\section*{Tensor inversion on a plateau: a film with four basis functions}

I want a small Hamiltonian that takes me from a filled band to a Hall resistance $h/e^2$ at zero magnetic field. I use a model of a magnetically doped topological-insulator film, of the Cr-doped (Bi,Sb)$_2$Te$_3$ kind, with one surface state on top, one on the bottom, and two spin directions. All material parameters below are assumed, so the numbers belong to the model.

\subsection*{Conventions}

The electron charge is $-e$ with $e>0$. Current density $\mathbf j$ is current per width, so the film thickness does not enter. I define $j_i=\sum_j\sigma_{ij}E_j$ and $E_i=\sum_j\rho_{ij}j_j$. For a film that is isotropic in its plane, $\sigma_{yy}=\sigma_{xx}$ and $\sigma_{yx}=-\sigma_{xy}$. Inverting the $2\times2$ matrix gives
\begin{equation}
\rho_{xx}=\frac{\sigma_{xx}}{\sigma_{xx}^2+\sigma_{xy}^2},\qquad
\rho_{xy}=-\frac{\sigma_{xy}}{\sigma_{xx}^2+\sigma_{xy}^2}.
\label{inv}
\end{equation}
If $\sigma_{xy}$ stays nonzero, $\sigma_{xx}\to0$ forces $\rho_{xx}\to0$. The dissipated power per area says the same thing: $\mathbf j\cdot\mathbf E=\sigma_{xx}E^2=\rho_{xx}j^2$, while $j^2=(\sigma_{xx}^2+\sigma_{xy}^2)E^2$. With a Hall current present, a field can drive a current without doing work on it.

\subsection*{The Hamiltonian and its two blocks}

Let $\sigma_i$ (one index) be Pauli matrices for spin and $\tau_i$ those for the surface, with $\tau_z=+1$ on top. I take
\begin{equation}
H=A(k_y\sigma_x-k_x\sigma_y)\tau_z+m\,\tau_x+\Delta\,\sigma_z .
\label{ham}
\end{equation}
Here $A$ is $\hbar$ times the surface velocity, $m$ couples the two surfaces, and $\Delta$ is the exchange energy of the magnetisation. My assumed values are $A=$ 0.3 eV\,nm, $\Delta=$ 30 meV and $m=$ 10 meV.

The operator $P=\sigma_z\tau_x$ commutes with $H$: it commutes with the last two terms, and in the first term two sign changes cancel. In the sector $P=p=\pm1$ I can replace $\tau_x$ by $p\sigma_z$. With $|\pm\rangle$ the eigenstates of $\tau_x$, the basis is $|\uparrow,+\rangle,|\downarrow,-\rangle$ for $p=1$ and $|\uparrow,-\rangle,|\downarrow,+\rangle$ for $p=-1$. In both,
\begin{equation}
h_p=\mathbf d_p\cdot\boldsymbol\sigma,\qquad
\mathbf d_p=(Ak_y,\,-Ak_x,\,M_p),\qquad M_p=\Delta+p\,m .
\label{block}
\end{equation}
The energies are $\pm\sqrt{A^2k^2+M_p^2}$. The masses are 40 meV and 20 meV, and the gap of the whole film is $2\,\bigl||\Delta|-|m|\bigr|=$ 40 meV. I put the chemical potential at zero energy, inside the gap, and set the temperature to zero. Both lower bands are then full.

\subsection*{Response of one two-level block}

A uniform static field, switched on slowly, gives $\hbar\dot{\mathbf k}=-e\mathbf E$. Write $\mathbf n=\mathbf d/|\mathbf d|$ and let $\mathbf s=\langle\boldsymbol\sigma\rangle$. The equation of motion is $\hbar\dot{\mathbf s}=2\,\mathbf d\times\mathbf s$. The lower band has $\mathbf s=-\mathbf n$ at zero field. To first order in $\mathbf E$ I set $\mathbf s=-\mathbf n+\delta\mathbf s$, which requires $-\hbar\dot{\mathbf n}=2\,\mathbf d\times\delta\mathbf s$, and hence
\begin{equation}
\delta\mathbf s=\frac{\hbar}{2|\mathbf d|}\,\mathbf n\times\dot{\mathbf n}.
\label{lag}
\end{equation}
The pseudospin lags sideways, and the sideways part carries the current. Since the velocity operator is $\hbar^{-1}\partial_i\mathbf d\cdot\boldsymbol\sigma$ with $\partial_i=\partial/\partial k_i$, the extra velocity is
\begin{equation}
\delta v_i=\frac{1}{\hbar}\,\partial_i\mathbf d\cdot\delta\mathbf s
=\frac12\,\partial_i\mathbf n\cdot(\mathbf n\times\dot{\mathbf n}).
\end{equation}
The zeroth-order velocity $-\hbar^{-1}\partial_i|\mathbf d|$ is odd in $\mathbf k$ and cancels over the filled band, with the $\mathbf k$ integral taken over centred discs whose radius goes to infinity.

For $\mathbf E$ along $x$, $\dot{\mathbf n}$ is parallel to $\partial_x\mathbf n$, so $\delta v_x=0$ at every $\mathbf k$. This gives $\sigma_{xx}=0$. For $\mathbf E$ along $y$, $\dot{\mathbf n}=-(eE_y/\hbar)\,\partial_y\mathbf n$ and
\begin{equation}
\delta v_x=\frac{eE_y}{2\hbar}\,\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n).
\end{equation}
Multiplying by $-e$ and integrating with $d^2k/(2\pi)^2$, I get
\begin{equation}
\sigma_{xy}^{(p)}=-\frac{e^2}{h}\,w_p,\qquad
w_p=\frac1{4\pi}\int d^2k\;\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n).
\end{equation}
Interchanging $x$ and $y$ reverses the triple product, so $\sigma_{yx}=-\sigma_{xy}$, as the inversion assumed.

For the block \eqref{block} the integrand is $A^2M_p/(A^2k^2+M_p^2)^{3/2}$. Up to a radius $K$ the integral is elementary:
\begin{equation}
w_p(K)=\frac{M_p}{2}\left(\frac1{|M_p|}-\frac1{\sqrt{A^2K^2+M_p^2}}\right)
\;\longrightarrow\;\frac12\,\mathrm{sgn}\,M_p
\quad(K\to\infty).
\label{half}
\end{equation}
Each block contributes one half. My film parameters give $w_++w_-=$ 0.9007 when I stop at $K=$ 1 nm$^{-1}$, and the full plane gives 1. The velocity and the sizes of the masses drop out in that limit.

Adding the blocks,
\begin{equation}
\sigma_{xy}=-\frac{e^2}{2h}\bigl[\mathrm{sgn}(\Delta+m)+\mathrm{sgn}(\Delta-m)\bigr]
=\begin{cases}-\dfrac{e^2}{h}\,\mathrm{sgn}\,\Delta, & |\Delta|>|m|,\\ 0, & |\Delta|<|m|.\end{cases}
\label{hall}
\end{equation}
My parameters lie in the first case. I define $\nu=|\sigma_{xy}|h/e^2$ on a plateau, so this film has $\nu=1$. Reversing the magnetisation reverses the sign of $\sigma_{xy}$.

\subsection*{From resistivity to resistance}

With $\sigma_{xx}=0$ and $\Delta>0$, equation \eqref{inv} gives $\rho_{xx}=0$ and $\rho_{xy}=h/e^2$. I still have to show that no length enters the measured Hall resistance.

In a steady state $\nabla\cdot\mathbf j=0$, so for a simply connected film I can write $j_x=\partial\psi/\partial y$ and $j_y=-\partial\psi/\partial x$. With $\rho_{xx}=0$ and uniform $\rho_{xy}$, the field is $E_x=\rho_{xy}j_y$ and $E_y=-\rho_{xy}j_x$, that is, $\mathbf E=-\rho_{xy}\nabla\psi$. The electric potential is therefore
\begin{equation}
V=\rho_{xy}\,\psi+\text{constant}.
\label{stream}
\end{equation}
The difference of $\psi$ between two points is the current that crosses any line joining them. Two probes on opposite edges, with the full current $I$ passing between them, read
\begin{equation}
R_H=\frac{|V_2-V_1|}{I}=|\rho_{xy}|=\frac{h}{e^2},
\end{equation}
whatever the width, the length or the position of the probes along those edges. Two probes on the same edge, with no current contact between them, read zero. At $I=$ 10 nA the Hall voltage of the model film is 0.258 mV.

\subsection*{A parallel leak tests the inversion}

To see how both components approach the plateau, I put an isotropic conducting layer in parallel. It has sheet conductance $s\,e^2/h$ and no Hall response. Both layers feel the same field, so their conductivities add: $\sigma_{xx}=s\,e^2/h$ and $\sigma_{xy}=-e^2/h$. With $R_K=h/e^2$,
\begin{equation}
\rho_{xx}=R_K\,\frac{s}{1+s^2},\qquad
\rho_{xy}=R_K\,\frac{1}{1+s^2}.
\label{leak}
\end{equation}
The longitudinal part is first order in $s$, while the loss of Hall resistivity is second order. Eliminating $s$ leaves a circle,
\begin{equation}
\rho_{xx}^2+\Bigl(\rho_{xy}-\tfrac12R_K\Bigr)^2=\tfrac14R_K^2 ,
\end{equation}
which the leak follows from the plateau point $(0,R_K)$. For three assumed values of $s$ I find:

\begin{center}
\begin{tabular}{ccc}
$s$ & $\rho_{xx}/R_K$ & $\rho_{xy}/R_K$\\ \hline
0.001 & 0.001000 & 0.999999\\
0.01 & 0.009999 & 0.999900\\
0.1 & 0.099010 & 0.990099
\end{tabular}
\end{center}

The leak also brings lengths back. Take a bar of width $W=$ 0.1 mm with uniform current along $x$ and voltage probes $L=$ 0.3 mm apart on one edge. They read $R_{xx}=\rho_{xx}L/W$, which is 774 $\Omega$ for the middle row. If the upper Hall probe sits a distance $\delta$ downstream of the lower one, the Hall reading becomes
\begin{equation}
\frac{V_{\rm up}-V_{\rm low}}{I}=\rho_{xy}-\rho_{xx}\frac{\delta}{W}
=R_K\,\frac{1-s\,\delta/W}{1+s^2}.
\end{equation}
For $\delta=$ 0.005 mm and the middle row, the reading falls short of $R_K$ by a fraction 6.00 × 10⁻⁴. The misalignment term $s\,\delta/W$ is here larger than $s^2$. Both vanish with $s$.

The other case of \eqref{hall} shows why the inversion needs a Hall current. For $|\Delta|<|m|$ the same leak gives $\rho_{xy}=0$ and $\rho_{xx}=R_K/s$, which is 100 $R_K$ for the middle row and diverges as $s\to0$. Both films have a gap and $\sigma_{xx}=0$ without the leak. The one with $\sigma_{xy}=0$ is an insulator in resistance as well.

What happens to the resistivity of each gapped film as the leak is removed? The plot shows the components in units of $R_K$ against $s$, with $\sigma_{xy}$ held at $-e^2/h$ for $|\Delta|>|m|$ and at zero for $|\Delta|<|m|$. At large $s$ the two $\rho_{xx}$ curves run together, but towards small $s$ they part: with the Hall current $\rho_{xx}$ falls in proportion to $s$ while $\rho_{xy}$ levels off at $R_K$, and without it $\rho_{xx}$ rises as $1/s$.

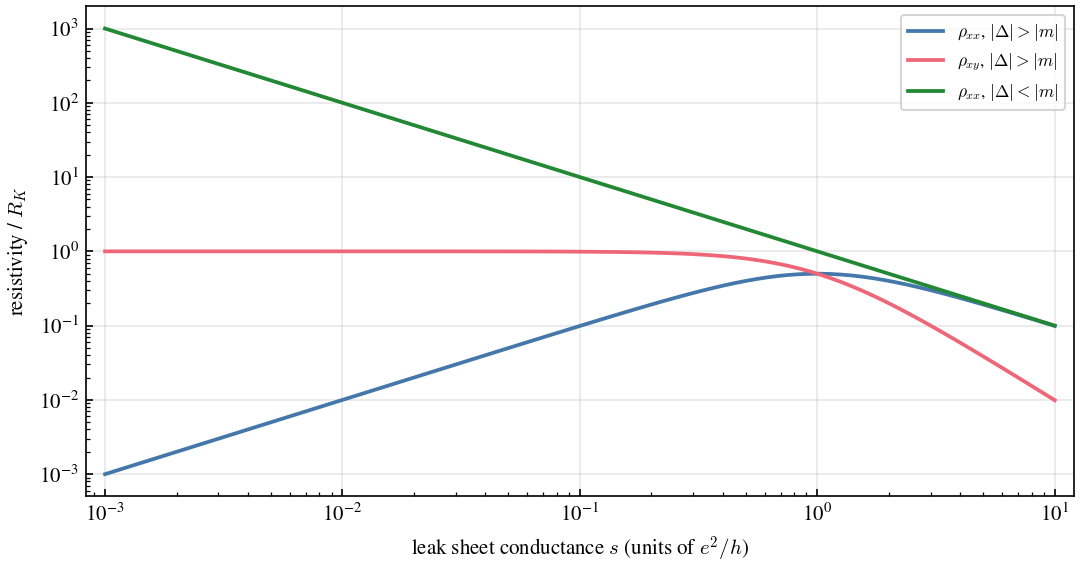

\subsection*{Comparison with the general statement}

For a plateau with integer $\nu\geq1$, $\sigma_{xx}=0$ and $|\sigma_{xy}|=\nu e^2/h$, equation \eqref{inv} gives
\begin{equation}
\rho_{xx}=0,\qquad R_H=|\rho_{xy}|=\frac{h}{\nu e^2}=\frac{R_K}{\nu}.
\label{general}
\end{equation}
The four-state film is the case $\nu=1$. I can reach the other integers with the same model: $\nu$ uncoupled copies in parallel, all magnetised alike, feel the same field, so their Hall conductivities add to $-\nu e^2/h$ and the inversion returns \eqref{general}.

The von Klitzing constant follows from $h$ and $e$, whose values are fixed in the SI:
\begin{equation}
R_K=\frac{h}{e^2}=\text{25812.8075}\ \Omega .
\end{equation}
The fine-structure constant is $\alpha=e^2/(4\pi\varepsilon_0\hbar c)=e^2/(2\varepsilon_0hc)$. With $1/\varepsilon_0=\mu_0c^2$ this becomes $\alpha=\mu_0ce^2/(2h)$, so
\begin{equation}
R_K=\frac{\mu_0c}{2\alpha}.
\end{equation}
Since $R_K$ and $c$ are fixed, a measured $\alpha$ determines $\mu_0$.

With the Josephson constant $K_J=2e/h$, defined by $f=K_JV$ for frequency $f$ and voltage $V$ on the first step, I also have
\begin{equation}
R_KK_J\,e=\frac{h}{e^2}\,\frac{2e}{h}\,e=2 .
\end{equation}
This closes a small circuit on paper. If the Hall voltage $R_KI$ of the $\nu=1$ film balances the first Josephson step, then $f=K_JR_KI=2I/e$. For the current used above, the balance frequency is 1.25 × 10¹¹ s$^{-1}$. Planck's constant has cancelled, and the current is read as charge times frequency, $I=ef/2$.